Time lag of a columnar barrier whose grains take up diffusant

An initially clean barrier of thickness L is held at concentration C₀ on its front face and backed by a perfect sink. The dose Q transmitted per unit area then tends to the line (DC₀/L)(t − L²/(6D)), which cuts the time axis at the lag L²/(6D). For columnar TiN I want to read D as a grain-boundary diffusivity. That reading assumes that the diffusant stays in the boundaries, so that the columns between them store none of it. I locate this assumption in the derivation, drop it, and follow the change in the lag.

1. Model and conventions

I represent the film as plate-shaped columns of width d, separated by boundaries of width δ that run straight from the source at x = 0 to the sink at x = L. The boundaries fill the fraction f = δ/(d + δ) of the film. Their concentration c(x,t) is uniform across δ and obeys Fick's law with a constant diffusivity D_b. The film is empty at t = 0, and afterwards c(0,t) = c₀ and c(L,t) = 0.

Let j_w be the flux that leaves a boundary through each of its two walls. Conservation of the diffusant gives

δ ∂c/∂t = δD_b ∂²c/∂x² − 2j_w.   (1)

I count the dose per unit area of the whole film, so dQ/dt = −fD_b ∂c/∂x at x = L, and I define C₀ = fc₀. My scaled variables are

X = x/L,   θ = t/τ with τ = L²/D_b,   q = Q/(C₀L).

A bar denotes the Laplace transform in θ, with transform variable σ. A prime denotes the derivative of a function with respect to its argument.

2. Where the assumption enters

If the transformed wall flux is proportional to the local value of c̄, the transform of (1) takes the form ∂²c̄/∂X² = z c̄, with z a function of σ. The solution that meets both face conditions is

c̄ = (c₀/σ) sinh[√z (1 − X)]/sinh √z.   (2)

I take the gradient at X = 1 and divide by σ to integrate over time:

q̄ = F(z)/σ²,   F(z) = √z/sinh √z = 1 − z/6 + 7z²/360 − …   (3)

The assumption of closed columns is j_w = 0, which means z = σ. This is the point at which it enters. The double pole at σ = 0 and the simple poles at σ = −n²π² then give the dose

q₀(θ) = θ − 1/6 − (2/π²) Σ (−1)ⁿ exp(−n²π²θ)/n²,   (4)

with the sum over n ≥ 1. At long times the exponentials vanish, and I recover the stated line with D = D_b and the lag t₀ = L²/(6D_b).

For later use I write F as the transform of φ = q₀″:

F(z) = ∫₀^∞ φ(u) exp(−zu) du,   φ(u) = 2π² Σ (−1)ⁿ⁺¹ n² exp(−n²π²u).   (5)

By the product formula for sinh, F is the product of the factors 1/(1 + z/(n²π²)). Each factor is the transform of a positive exponential, so their convolution φ is non-negative. Comparing (5) with the series in (3) gives its moments:

∫₀^∞ φ du = 1,   ∫₀^∞ uφ du = 1/6,   ∫₀^∞ u²φ du = 7/180.   (6)

3. Opening the columns

I now let the diffusant enter the columns with a constant lattice diffusivity D_g. The concentration there is c_g(x,y,t), with y measured from a wall. I take local equilibrium at the wall, c_g = c/s, with a constant segregation factor s. Symmetry gives ∂c_g/∂y = 0 at the midplane y = d/2. As a further premise, transport in the columns runs along y and has no component along x, so the columns act as stores and the boundaries carry the dose.

The transform of ∂c_g/∂t = D_g ∂²c_g/∂y² has the solution

c̄_g = (c̄/s) cosh[k(d/2 − y)]/cosh(kd/2),   k = √(σ/(D_gτ)).

The wall flux is −D_g ∂c_g/∂y at y = 0, and its transform is (D_g k c̄/s) tanh(kd/2). It is proportional to c̄, so (2) and (3) remain valid. Inserting it in (1) and multiplying by τ/δ, I find

z = σ + β√σ tanh(κ√σ/β),   β = 2√(D_gτ)/(sδ),   κ = d/(sδ).   (7)

The number κ is the ratio of the amount in a column to the amount in a boundary at equilibrium. The number β compares the depth reached in the columns during the time τ with the length sδ/2.

4. The limit of long times

For small σ, (7) gives z = (1 + κ)σ + O(σ²), and the double pole of (3) contributes

q = θ − (1 + κ)/6.   (8)

To see that the rest decays, I use the partial fractions of tanh:

z = σ + (2β²/κ) Σ σ/(σ + λ_m),   λ_m = [(m + 1/2)πβ/κ]²,

with the sum over m ≥ 0. The imaginary part of z has the sign of that of σ, and z is positive for positive σ. The poles of F, at z = −n²π², therefore lie at negative real σ and give decaying terms.

The limiting lag is thus t_∞ = (1 + κ)t₀, and the limiting slope is unchanged. The original formula survives if I use the effective diffusivity D_b/(1 + κ) together with the total source concentration (1 + κ)C₀. Since t_∞ does not contain D_g, the limits D_g → 0 and t → ∞ do not commute.

The approach to (8) does depend on D_g. As σ moves from 0 to −λ₀, z falls continuously from 0 to −∞ and passes −π² on the way. The pole at that point gives a transient whose decay time exceeds

t_g = τ/λ₀ = d²/(π²D_g).

When t_g is much longer than τ, there is a window in which the transients of (4) have died out while the columns are still filling. I seek the first correction in that window.

5. The first correction

For D_g t ≪ d²/4 I treat each column as infinitely deep and replace tanh by 1; I bound the effect of this replacement below. Then z = σ + β√σ, and the exponential in (5) factors into exp(−σu) exp(−βu√σ). The first factor delays the response by u. The second, divided by σ or σ², is a standard transform of diffusion into a half-space. Inverting under the integral gives the slope and the dose:

q′(θ) = ∫₀^θ φ(u) erfc ξ du,   ξ = βu/(2√(θ − u)),   (9)

q(θ) = ∫₀^θ φ(u)(θ − u) G(ξ) du,   G(ξ) = (1 + 2ξ²) erfc ξ − (2ξ/√π) exp(−ξ²).   (10)

The kernel has G(0) = 1, G′(0) = −4/√π and G″ = 4 erfc ξ, which lies between 0 and 4 for ξ ≥ 0. By Taylor's theorem, G exceeds 1 − 4ξ/√π by an amount between 0 and 2ξ². Because φ is non-negative, the last moment in (6) bounds the remainder r in the dose:

q = q₀ + βg + r,   g(θ) = −(2/√π) ∫₀^θ uφ(u) √(θ − u) du,   0 ≤ r ≤ 7β²/360.   (11)

The first correction βg is negative and proportional to √D_g.

I can now check the replacement of tanh. To first order in β at fixed κ/β, the correction to q̄ is βF′(σ)σ^(−3/2) tanh(κ√σ/β). The tanh equals 1 + 2Σ(−1)ᵐ exp(−b√σ), with b = 2mκ/β and m ≥ 1. The inverse transform of σ^(−3/2) exp(−b√σ) is

2√(θ/π) exp(−b²/(4θ)) − b erfc(b/(2√θ)),

which is positive and falls with b. The series therefore alternates with decreasing terms, and the finite column width changes g by a fraction smaller than 2 exp(−d²/(4D_g t)).

Since φ decays as exp(−π²u), for π²θ ≫ 1 I expand √(θ − u) in powers of u/θ and extend the integral in (11) to infinity. The moments (6) give

g = −(1/3)√(θ/π) + 7/(180√(πθ)) + O(θ^(−3/2)).   (12)

The √θ term bends the dose curve, so the extrapolated lag depends on when the line is drawn. I define it as the intercept of the tangent at time t, that is, t_lag = τ(θ − q/q′). Dropping the exponentials of (4) and keeping first order in β,

t_lag/τ = 1/6 + β[(θ − 1/6)g′ − g].

With (12), the bracket is (1/6)√(θ/π) − 11/(360√(πθ)) + O(θ^(−3/2)). In the original variables my result is

t_lag = [L²/(6D_b)] [1 + ε(1 − 11τ/(60t) + …)],   ε = 2√(D_g t/π)/(sδ).   (13)

It holds to first order in β, for π²t ≫ τ and D_g t ≪ d²/4, under the premises of sections 1 and 3. Uptake by the columns lengthens the lag by a fraction that grows as √t and does not contain the column width. The same expansion gives the slope q′ = 1 − ε/(6θ) at leading order, so the fractional change of the slope is smaller than that of the lag by the factor 6θ.

6. Size of the correction

I take a model of a columnar TiN barrier with the following assumed parameters: L = 50 nm, d = 20 nm, δ = 0.5 nm, s = 10, D_b = 10⁻¹⁴ cm²/s and D_g = 10⁻¹⁸ cm²/s. The numbers below belong to this model and are not measured properties of TiN.

These values give τ = 2500 s, β = 0.200 and κ = 4. With closed columns the lag is t₀ = 417 s. With filled columns it is t_∞ = 2083 s, but the decay time towards that limit exceeds t_g = 4.05 × 10⁵ s, or 162 times τ. In the steady state c_g = c/s is linear in x, so restoring lengthwise diffusion in the columns would add the fraction κD_g/D_b = 0.040 % to the flux.

I draw the tangent at three times inside the window. For each I evaluate the lag from (13) and, without expanding in β or 1/θ, from the integrals (9) and (10).

At t = 5000 s: ε = 0.160; (13) gives 477.1 s; the integrals give 475.4 s, which is 14.1 % above t₀.

At t = 10000 s: ε = 0.226; (13) gives 506.4 s; the integrals give 505.1 s, which is 21.2 % above t₀.

At t = 20000 s: ε = 0.319; (13) gives 546.6 s; the integrals give 545.5 s, which is 30.9 % above t₀.

Formula (13) overstates the excess over t₀ by 2.8 % of that excess at the first time and by 0.87 % at the last. At the first time the correction to the scaled dose is βg = −0.0500, while the remainder in (11) is at most 7.78 × 10⁻⁴. At the last time the diffusion depth √(D_g t) is 1.41 nm, and the bound on the fractional effect of the finite column width on g is 3.9 × 10⁻²².

The lag climbs steadily away from the closed-column value t₀ as the tangent is drawn later, and it reaches no plateau in the range shown. The curves give (13) and its leading term t₀(1 + ε) against the time of the tangent, for τ = 2500 s and β = 0.200. The three values from the integrals (9) and (10) lie just below (13), while the leading term alone runs a little higher.

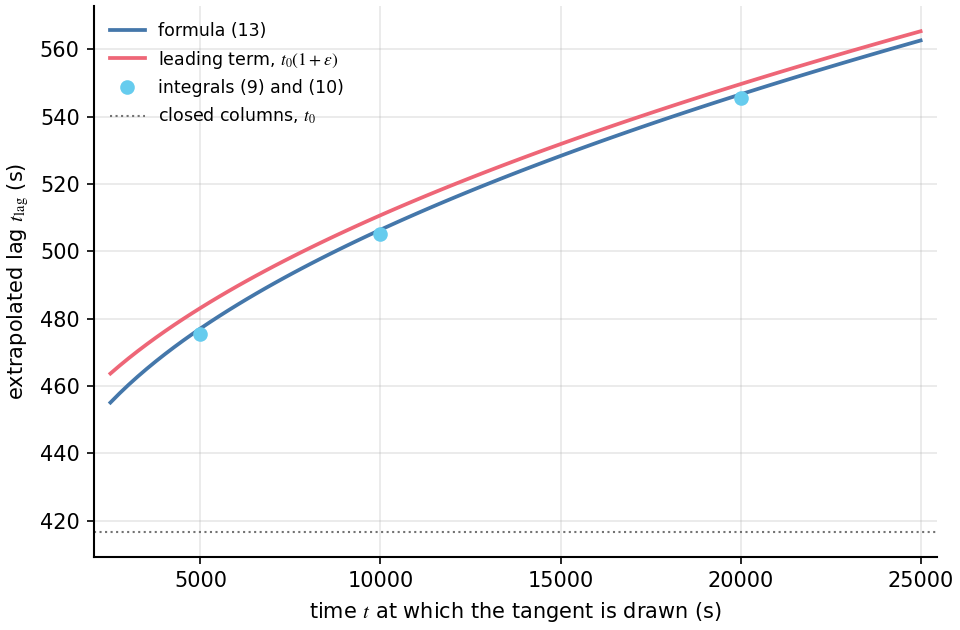

Suppose I read the tangent at t = 5000 s with the closed-column formula. Its slope is 1.42 % below the steady value, so the product D_bC₀ comes out low by that amount. The diffusivity L²/(6t_lag), however, comes out as 8.76 × 10⁻¹⁵ cm²/s, which is 12.4 % below D_b.

The √t law offers a way to reduce this error without knowing s, δ or D_g. Quadrupling the time doubles ε, so the combination 2t_lag(t) − t_lag(4t) cancels the leading term of (13). From the first and last tangents it gives 405 s against t₀ = 417 s. In the model, the error in the closed-column lag thereby falls from an excess of 14.1 % to a deficit of 2.7 %.